# Which hydroxide is it? Limits and scaling for SiO(OH)₂ and Si₂O₃(OH)₂ over SiO₂

## What the exponents can tell me

I start with a general vapour molecule M$_q$O$_x$H$_y$ in equilibrium with an oxide MO$_z$. Balancing M, H and O in turn gives

$$q\,\mathrm{MO}_z+\frac y2\,\mathrm{H_2O}+\omega\,\mathrm{O_2}\rightleftharpoons \mathrm{M}_q\mathrm{O}_x\mathrm{H}_y,\qquad \omega=\frac12\left(x-qz-\frac y2\right).$$

My premises are an ideal gas, a fixed temperature $T$, and an activity $a$ of MO$_z$ referred to the pure solid at the same $T$ and taken as independent of gas pressure. With standard pressure $p^\circ$, steam pressure $w$ and oxygen pressure $o$, mass action reads

$$\frac{p}{p^\circ}=K\,a^q\left(\frac{w}{p^\circ}\right)^{y/2}\left(\frac{o}{p^\circ}\right)^{\omega}.$$

Now I add $k$ units of MO$_z$ to the molecule: $q\to q+k$, $x\to x+kz$, $y$ unchanged. The steam exponent $y/2$ stays. In $\omega$ the added $kz$ cancels, so the oxygen exponent stays too. The exponent of $a$ rises from $q$ to $q+k$. Over the pure oxide $a=1$, and this difference is invisible.

For silica the two candidates are

$$\mathrm{SiO_2+H_2O\rightleftharpoons SiO(OH)_2},\qquad \mathrm{2\,SiO_2+H_2O\rightleftharpoons Si_2O_3(OH)_2}.$$

Both have steam exponent 1 and oxygen exponent 0. Doubling the steam doubles both pressures. Halving $a$ at fixed steam halves the first and quarters the second.

## Dimensional analysis

I restrict the model vapour to these two silicon species and write

$$p_1=K_1aw,\qquad p_2=K_2a^2w.$$

One gas molecule enters and one leaves in each reaction, so $p^\circ$ cancels. The quantity I follow is the silicon content of the gas, expressed as a pressure:

$$S=p_1+2p_2,\qquad \frac Sw=K_1a+2K_2a^2.$$

The right side is a function of dimensionless quantities alone. It follows that $S\propto w$ at fixed $T$ and $a$ for either molecule and for any mixture of the two. A steam series therefore carries no information on $q$.

The mixture is governed by one group,

$$r=\frac{p_2}{p_1}=Xa,\qquad X=\frac{K_2}{K_1},$$

where $X$ is the equilibrium constant of $\mathrm{SiO_2+SiO(OH)_2\rightleftharpoons Si_2O_3(OH)_2}$.

## Small and large activity

The apparent order in activity, at fixed $T$ and $w$, is

$$n=\frac{\partial\ln S}{\partial\ln a}=\frac{p_1+4p_2}{p_1+2p_2}=1+\frac{2r}{1+2r}.$$

This is the mean of $q$ weighted by silicon atoms. For a single species it reduces to $q$. For a mixture it lies between 1 and 2, and a fractional value does not denote a fractional molecule.

Expanding in each direction:

- **Small $r$:** $n=1+2r-4r^2+\dots$, and $S=K_1aw(1+2r)$.
- **Large $r$:** $n=2-\dfrac{1}{2r}+\dfrac{1}{4r^2}-\dots$, and $S=2K_2a^2w\left(1+\dfrac1{2r}\right)$.

There are two crossovers, and I keep them apart. The pressures are equal at $r=1$, that is $a=1/X$. The silicon contents are equal at $r=1/2$, that is

$$a_{1/2}=\frac1{2X},$$

and there $n=3/2$. A measured local order inverts to

$$r=\frac{n-1}{2(2-n)}.$$

A condensed phase that is not supersaturated with respect to pure SiO₂ has $a\le1$. The crossover at $a_{1/2}$ is then accessible if $X\ge1/2$. For smaller $X$ the order stays below $3/2$ over the whole allowed range.

## Numbers for the silica model

I take constant reaction enthalpies and entropies,

$$K_1=\exp\left(-\frac{\Delta H_1}{RT}+\frac{\Delta S_1}{R}\right),\qquad X=\exp\left(-\frac{\Delta H_X}{RT}+\frac{\Delta S_X}{R}\right).$$

All four parameters are assumed: $\Delta H_1$ = 280 kJ/mol, $\Delta S_1$ = 70 J/(mol K), $\Delta H_X$ = 120 kJ/mol and $\Delta S_X$ = 90 J/(mol K). The numbers below belong to this model and are not measured properties of silica.

At 1400 K and a steam pressure of 50000 Pa I get $K_1$ = 1.62 × 10⁻⁷ and $X$ = 1.67. Equal silicon contents occur at $a_{1/2}$ = 0.299, equal pressures at $a$ = 0.597. To reach activities below 1, I imagine the SiO₂ dissolved in a mixed oxide whose other components add no silicon-bearing vapour species.

| $a$ | $p_1$ / Pa | $p_2$ / Pa | $r$ | $n$ |
|---|---|---|---|---|
| 1 | 0.00810 | 0.0136 | 1.67 | 1.77 |
| 0.1 | 8.10 × 10⁻⁴ | 1.36 × 10⁻⁴ | 0.167 | 1.25 |
| 0.01 | 8.10 × 10⁻⁵ | 1.36 × 10⁻⁶ | 0.0167 | 1.03 |

Down the table the dimer loses two powers of $a$ and the monomer one. In this model the pure oxide lies on the dimer side of the crossover, and both dilute rows lie on the monomer side.

The apparent order climbs from near 1 in the dilute oxide towards 2 as $a$ rises, and a higher temperature moves the climb to lower activity. At 1200 K the order stays below 3/2 even over the pure oxide, whereas at 1400 K and 1600 K it crosses that value. The curves show $n$ against $a$ at these three temperatures, with the assumed $\Delta H_X$ and $\Delta S_X$ held fixed.

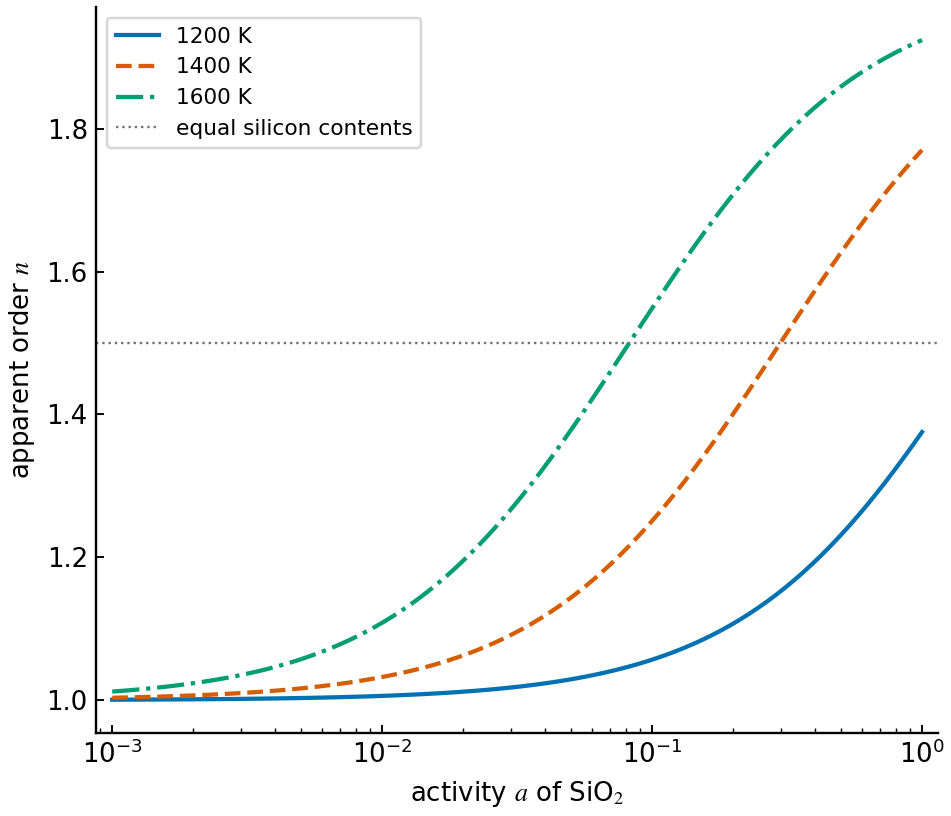

## Low and high temperature

For $\Delta H_X>0$, cooling at fixed $a$ suppresses the dimer: $r\to0$, and $n-1\approx2r$ vanishes as $\exp(-\Delta H_X/RT)$. In the formal limit of high temperature,

$$r= a\,e^{\Delta S_X/R}\left(1-\frac{\Delta H_X}{RT}+\dots\right).$$

The scale for this expansion is $\Delta H_X/R$ = 1.44 × 10⁴ K. The working temperature lies below it, so I keep the full exponential.

Setting $r=1/2$ gives the crossover temperature

$$T_{1/2}(a)=\frac{\Delta H_X}{\Delta S_X+R\ln(2a)},$$

provided the denominator is positive. If it is not, $r$ stays below $1/2$ at every finite temperature. For the model, $T_{1/2}$ is 1250 K at $a=1$ and 1570 K at $a$ = 0.1. Dilution moves the crossover up in temperature.

Close to it, $\ln(2r)$ is linear in $T-T_{1/2}$, and

$$n=\frac32+\frac{\Delta H_X}{4RT_{1/2}^2}\,(T-T_{1/2})+\dots$$

The temperature scale of the change is $RT_{1/2}^2/\Delta H_X$, which is 109 K at $a=1$. Over the pure oxide the model order is 1.38 at 1200 K, 1.77 at 1400 K and 1.92 at 1600 K.

The temperature slope of $S$ at fixed $a$ and $w$ follows the same weighting:

$$-R\,\frac{\partial\ln S}{\partial(1/T)}=\Delta H_1+(n-1)\,\Delta H_X.$$

At 1400 K and $a=1$ this apparent enthalpy is 372 kJ/mol. It mixes two unknown enthalpies with $n$, so by itself it does not yield $q$.

## Weak and strong consumption of steam

So far $w$ was the steam pressure actually present at equilibrium. Suppose instead that I load a closed cell of fixed volume and temperature with steam at pressure $w_0$. I assume that hydrogen resides in H₂O and the two hydroxides alone, and that the oxide supply is large enough to hold $a$ fixed. Each hydroxide molecule contains one H₂O equivalent, hence

$$w=\frac{w_0}{1+\varepsilon},\qquad \varepsilon=K_1a+K_2a^2=K_1a(1+r).$$

The silicon content becomes

$$\frac{S}{w_0}=\frac{1+2r}{1+r}\,\frac{\varepsilon}{1+\varepsilon}.$$

It is still proportional to $w_0$, so depletion does not lift the steam ambiguity. The activity order does change. Differentiating $\ln S$ at fixed $w_0$ gives

$$n_{\rm cell}=n-\frac{S}{w_0}.$$

The correction is the number of silicon atoms in the gas per H₂O loaded.

- **Small $\varepsilon$:** $S$ is lowered by the factor $1-\varepsilon+\dots$, and $n_{\rm cell}=n-(K_1a+2K_2a^2)+\dots$
- **Large $\varepsilon$:** $S/w_0$ approaches $(1+2r)/(1+r)$ with relative correction $-1/\varepsilon$, and
$$n_{\rm cell}\to\frac{r}{(1+r)(1+2r)}.$$

The last expression peaks at $r=1/\sqrt2$ with the value $3-2\sqrt2$ = 0.172. Thus in a cell that has used up its steam, even a pure dimer shows an order near 0 instead of 2. The crossover is $\varepsilon=1$. For the silica model at 1400 K and $a=1$, $\varepsilon$ = 4.33 × 10⁻⁷, and the shift $S/w_0$ is 7.05 × 10⁻⁷. Since $\varepsilon$ increases with $a$, no allowed activity reaches the depletion crossover at this temperature.

## Short and long activity spans

Suppose I have two readings of $S$ at the same $T$ and $w$, one at $a=1$ and one at $a_L<1$. With $L=\ln(1/a_L)$, the order I extract is

$$n_{\rm sec}=\frac{\ln[S(1)/S(a_L)]}{L}=1+\frac1L\ln\frac{1+2X}{1+2Xa_L}.$$

If each $\ln S$ has an independent standard deviation $\sigma$, and the activities are known, the standard deviation of $n_{\rm sec}$ is

$$\delta n=\frac{\sqrt2\,\sigma}{L}.$$

**Short span.** With $a_L=1-\delta$, $\delta n=(\sqrt2\,\sigma/\delta)(1-\delta/2+\dots)$, which diverges as $\delta\to0$. The secant approaches the local order at the pure oxide:

$$n_{\rm sec}=n(1)-\frac{X}{(1+2X)^2}\,L+\dots$$

**Long span.** The noise falls as $1/L$, but the secant drifts towards the monomer:

$$n_{\rm sec}\to1+\frac{\ln(1+2X)}{L}.$$

A long span therefore gives a precise mean order, which is not the order at the pure oxide.

For a vapour known to be a single species, the curvature is absent and a longer span is better. I ask that neighbouring integers be separated by at least $4\,\delta n$. This gives the crossover between an undecided and a decided $q$:

$$L\ge4\sqrt2\,\sigma.$$

With an assumed $\sigma$ of 0.1, the second activity must be no higher than 0.568.

For the silica mixture, the pair $a=1$ and $a$ = 0.1 gives $n_{\rm sec}$ = 1.51 with $\delta n$ = 0.0614. The local orders at the two ends are 1.77 and 1.25. A third activity between them tests for curvature: a single species gives a straight line of slope $q$ in $\ln S$ against $\ln a$, whereas the mixture has

$$\frac{\partial n}{\partial\ln a}=\frac{2r}{(1+2r)^2}>0.$$

The slope identifies the molecule when the line is straight, and the curvature reveals the mixture when it is not.